# Two couplings from one curve

An invented model has two occupied–virtual orbital pairs with gaps $D_1=1$ and $D_2=2$ hartree, sharing one auxiliary function. In the direct random-phase approximation, its response is, with $x=-\omega^2$,

$$-Q=\frac{w_1}{x-D_1^2}+\frac{w_2}{x-D_2^2},\qquad w_i=4D_iK_i.$$

Here $\omega$ is the imaginary-axis frequency and $K_i$ is the Coulomb self-repulsion of pair density $i$. The black dots, where $-Q=1$, mark squared excitation energies. The examiner has withheld $K_1$ and $K_2$.

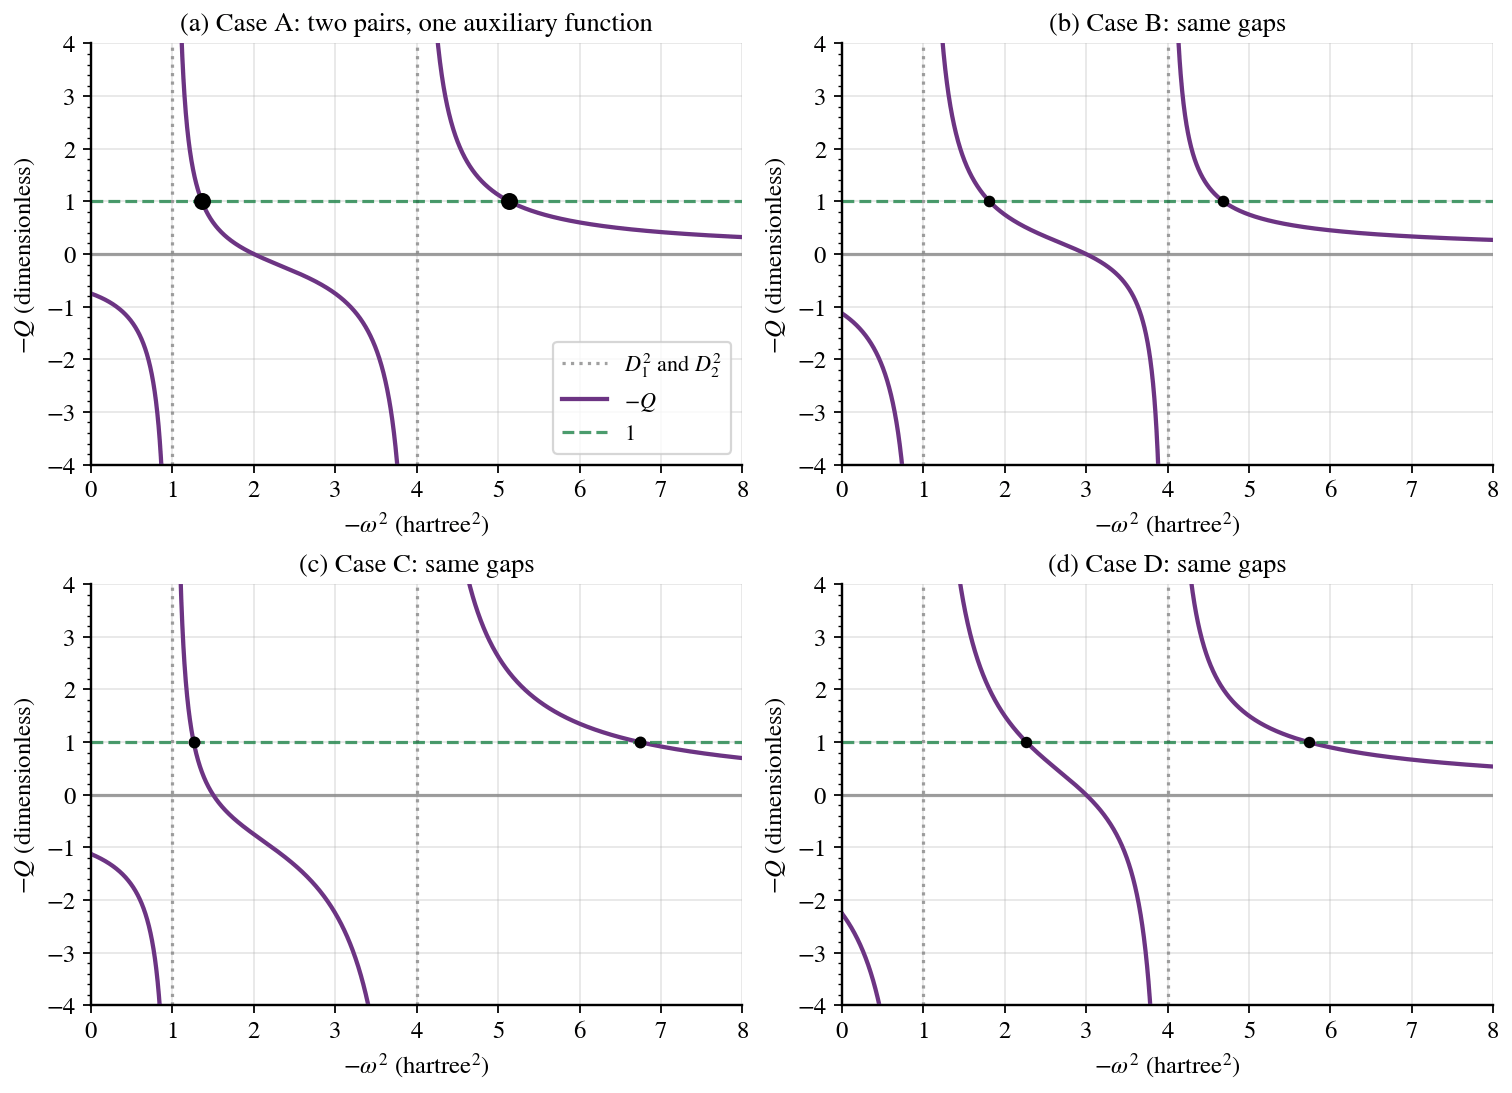

**Examiner:** Start with panel (d). What does the zero crossing between the dotted lines tell you?

**Student:** The two terms cancel there, so the weights are in the ratio of the distances to the lines. The crossing is twice as far from the left line as from the right, so $w_1=2w_2$.

**Examiner:** And panel (b)?

**Student:** It crosses at the same place, so its couplings are the same as in (d).

**Examiner:** Compare the dots.

**Student:** Both lie further right in (d). So the couplings differ. Multiplying both weights by one factor stretches the curve vertically but leaves its zero alone. The crossing gives only the ratio.

**Examiner:** Where is the scale?

**Student:** In the dots. Setting $-Q=1$ gives a quadratic in $x$, whose roots add up to $D_1^2+D_2^2+w_1+w_2$. So I measure each dot from the dotted line on its left and add the two distances. In (d) I get about 3 hartree², hence $w_1\approx2$ and $w_2\approx1$.

**Examiner:** The couplings, then?

**Student:** $K_1\approx2/4=0.5$ hartree and $K_2\approx1/8\approx0.13$ hartree. In (b) the distances add up to half as much, so both couplings are halved.

**Examiner:** Last question. In panel (a), which pair has the larger $K$?

**Student:** The crossing has moved towards the left line, and its distances now give $w_2=2w_1$. But $D_2$ is also twice $D_1$. Neither: the couplings are equal, and the gaps alone make the weights unequal.